\section*{Cooling time before the count: the word ``short''}

A silicon wafer leaves the neutron flux at $t=0$. A trace of ${}^{64}\mathrm{Cu}$, with decay constant $\lambda_a$, gives a weak line. Under the line lies a background rate $B e^{-\lambda_m t}+b$, in which the first term comes from ${}^{31}\mathrm{Si}$ and the second is constant. For a short count the signal-to-noise ratio is greatest when the count starts at
\begin{equation}
t_0=\frac{1}{\lambda_m}\ln\frac{B(\lambda_m-2\lambda_a)}{2\lambda_a b},
\label{eq:t0}
\end{equation}
provided that $\lambda_m>2\lambda_a$ and that the argument of the logarithm exceeds one. The comments below derive this result and then drop the assumption that the count is short.

\paragraph{On ``signal-to-noise ratio''.}
Let the count start at $t$ and last for a fixed duration $T$. Write $N_s$ for the expected counts in the line and $N_b$ for the expected background counts in the same energy window. The background counts are taken as Poisson distributed, so their standard deviation is $\sqrt{N_b}$. The line is taken as weak, so its own variance is left out. The expected background is taken as known and the detector as free of dead time. The quantity to maximise is then
\begin{equation}
q=\frac{N_s}{\sqrt{N_b}} .
\label{eq:q}
\end{equation}
These premises stay in force throughout; the length of the count is the one that changes.

\paragraph{On ``short'': where the assumption enters.}
With $S$ the line's count rate at $t=0$, the short-count premise replaces each integral over the counting interval by the starting rate times $T$:
\begin{equation}
N_s= S e^{-\lambda_a t}\,T,\qquad N_b=\left(B e^{-\lambda_m t}+b\right)T .
\label{eq:short}
\end{equation}
This is the step at which decay during the count disappears. The duration then enters $q$ as a factor $\sqrt{T}$, which cannot move the maximum. That is why $T$ is absent from (\ref{eq:t0}).

\paragraph{On the factor 2.}
Let $\varphi$ be the fraction of the background counts that comes from the matrix,
\begin{equation}
\varphi(t)=\frac{B e^{-\lambda_m t}}{B e^{-\lambda_m t}+b}.
\end{equation}
Differentiating the logarithm of $q$ gives
\begin{equation}
\frac{d\ln q}{dt}=-\lambda_a+\frac{\lambda_m}{2}\,\varphi(t).
\label{eq:slope}
\end{equation}
The signal enters $q$ to the first power and the background to the power one half, so the matrix decay counts at half its rate. The slope vanishes when
\begin{equation}
\varphi=p,\qquad p=\frac{2\lambda_a}{\lambda_m}.
\label{eq:p}
\end{equation}
Solving $\varphi(t)=p$ for $t$ gives (\ref{eq:t0}).

\paragraph{On ``greatest'' and the two conditions.}
The fraction $\varphi$ falls steadily from $B/(B+b)$ towards zero. The slope (\ref{eq:slope}) therefore changes sign at most once, from positive to negative, and a stationary point is the global maximum. A crossing at positive $t$ needs $B/(B+b)>p$. Since the left side is below one, this requires $\lambda_m>2\lambda_a$; rearranged, it says that the argument in (\ref{eq:t0}) exceeds one. If the inequality fails, $q$ falls from the outset and the best start is $t=0$.

\paragraph{On dropping ``short''.}
Now keep the decay during the count. For any decay constant $\lambda$,
\begin{equation}
\int_t^{t+T}e^{-\lambda t'}\,dt'=T e^{-\lambda t} f(\lambda T),\qquad f(x)=\frac{1-e^{-x}}{x}.
\label{eq:f}
\end{equation}
The expected counts become
\begin{equation}
N_s=S T f(\lambda_a T)\,e^{-\lambda_a t},\qquad
N_b=T\left[B f(\lambda_m T)\,e^{-\lambda_m t}+b\right].
\label{eq:long}
\end{equation}
Compare this with (\ref{eq:short}). The factor $f(\lambda_a T)$ lowers the signal, but it does not depend on $t$, so at fixed $T$ it does not move the maximum. The factor $f(\lambda_m T)$ multiplies one of the two background terms and leaves the other alone. It therefore changes their balance, and this moves the maximum.

\paragraph{On the new optimum.}
Equation (\ref{eq:long}) has the old dependence on $t$ with $B$ replaced by $B f(\lambda_m T)$. The same replacement in (\ref{eq:t0}) gives the best starting time for a count of any length:
\begin{equation}
t_T=t_0+\frac{1}{\lambda_m}\ln f(\lambda_m T).
\label{eq:tT}
\end{equation}
The condition on the logarithm becomes $B f(\lambda_m T)(\lambda_m-2\lambda_a)>2\lambda_a b$. It is stricter than before, because $f(x)<1$ for $x>0$. The rule $\varphi=p$ survives, with $\varphi$ now the matrix fraction of the counts collected over the whole interval.

\paragraph{On the first correction.}
Expand $f(x)=1-x/2+x^2/6-\dots$ and take the logarithm. The quadratic terms combine as $1/6-1/8=1/24$, so that
\begin{equation}
t_T=t_0-\frac{T}{2}+\frac{\lambda_m T^2}{24}+\dots
\label{eq:first}
\end{equation}
The first correction is $-T/2$: the count should start half its own length earlier. Neither decay constant and neither background rate appears in this term. To first order, $t_0$ is the time for the middle of the count, not for its start.

\paragraph{On why the middle is nearly right.}
Put $y=\lambda_m T/2$. Since $f(2y)=e^{-y}\sinh(y)/y$, equation (\ref{eq:tT}) can be written for the midpoint of the count:
\begin{equation}
t_T+\frac{T}{2}=t_0+\frac{1}{\lambda_m}\ln\frac{\sinh y}{y}.
\label{eq:mid}
\end{equation}
The remaining logarithm can be bounded. Compare the series
\begin{equation}
\frac{\sinh y}{y}=\sum_{n=0}^{\infty}\frac{y^{2n}}{(2n+1)!},\qquad
e^{y^2/6}=\sum_{n=0}^{\infty}\frac{y^{2n}}{6^n n!}.
\end{equation}
Here $(2n+1)!$ is the product of the factors $2j(2j+1)$ for $j=1,\dots,n$, and each of them is at least $6j$. Hence $(2n+1)!\ge 6^n n!$, and for $T>0$
\begin{equation}
0<t_T+\frac{T}{2}-t_0<\frac{\lambda_m T^2}{24}.
\label{eq:bound}
\end{equation}
The best midpoint lies later than $t_0$, by less than the quadratic term of (\ref{eq:first}).

\paragraph{On the setting.}
The numbers belong to a model wafer with assumed half-lives of 13 h for the ${}^{64}\mathrm{Cu}$ trace and 2.6 h for the ${}^{31}\mathrm{Si}$ matrix. The background rates in the window are also assumed: $B$ is 5000 counts per second at the end of irradiation, and $b$ is 0.5 counts per second. Each decay constant is $\ln 2$ divided by the half-life. The matrix fraction at the optimum is then $p=$ 0.400, and the short-count formula gives $t_0=$ 36.1 h.

Take a count of 4 h. The first correction moves the start earlier by 2 h, which is 5.54 percent of $t_0$ and 0.769 matrix half-lives. The full expression (\ref{eq:tT}) moves it earlier by 1.82 h, to $t_T=$ 34.2 h. The difference between the two shifts is 0.176 h, below the bound of 0.178 h from (\ref{eq:bound}).

\paragraph{On what a wrong start costs.}
A shift in time matters through the signal-to-noise ratio it gives away. At the optimum the matrix term in the bracket of (\ref{eq:long}) equals $bp/(1-p)$. If the count starts at $t_T+\delta$ instead, this term is multiplied by $e^{-\lambda_m\delta}$ and the signal by $e^{-\lambda_a\delta}=e^{-p\lambda_m\delta/2}$. Therefore
\begin{equation}
\frac{q(t_T+\delta)}{q(t_T)}=\left[(1-p)\,e^{p\lambda_m\delta}+p\,e^{-(1-p)\lambda_m\delta}\right]^{-1/2}.
\label{eq:loss}
\end{equation}
The terms linear in $\delta$ cancel, and the expansion begins as
\begin{equation}
\frac{q(t_T+\delta)}{q(t_T)}=1-\frac{p(1-p)}{4}\,(\lambda_m\delta)^2+\dots
\label{eq:quad}
\end{equation}
Starting at $t_0$ means $\delta=T/2$ to leading order, and the fractional loss is $p(1-p)(\lambda_m T)^2/16$. Starting at $t_0-T/2$ leaves $\delta=-\lambda_m T^2/24$ to leading order, and the loss drops to $\frac{p(1-p)}{4}\left[\frac{(\lambda_m T)^2}{24}\right]^2$. The first correction thus raises the order of the loss from the second to the fourth power of $\lambda_m T$.

\paragraph{On three lengths of count.}
The table uses the full expressions (\ref{eq:tT}) and (\ref{eq:loss}) for the model wafer. The losses are relative to the best $q$ for the same $T$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$T$ (h) & $T/2$ (h) & $t_0-t_T$ (h) & loss, start at $t_0$ (\%) & loss, start at $t_0-T/2$ (\%)\\
\hline
1 & 0.50 & 0.489 & 0.101 & 5.26 × 10⁻⁵\\
4 & 2.00 & 1.824 & 1.35 & 0.0133\\
12 & 6.00 & 4.518 & 7.37 & 0.951\\
\hline
\end{tabular}
\end{center}

For the 4 h count, the short-count formula read as a starting time costs 1.35 percent of the attainable signal-to-noise ratio. Read as a midpoint, the same formula costs 0.0133 percent. For the 12 h count the two figures are 7.37 and 0.951 percent. In each row the midpoint reading loses less, and (\ref{eq:tT}) removes the remaining loss under the stated premises.

The plot below shows both losses against the length of the count, relative to the best $q$ for the same $T$, with the half-lives held at 13 h for the trace and 2.6 h for the matrix. On the logarithmic axes the short-count ends of the curves show the second and fourth powers of $T$ as different slopes. The midpoint reading loses less over the whole range shown, but the ratio between the two losses shrinks as the count grows longer.

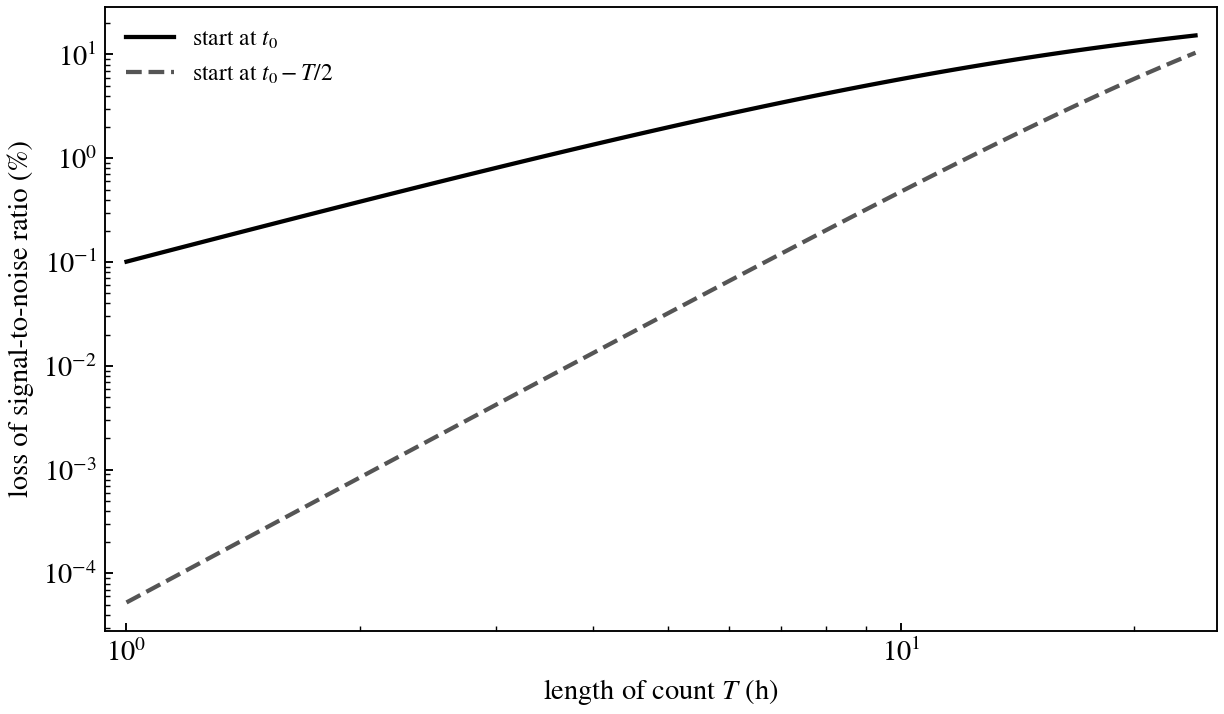

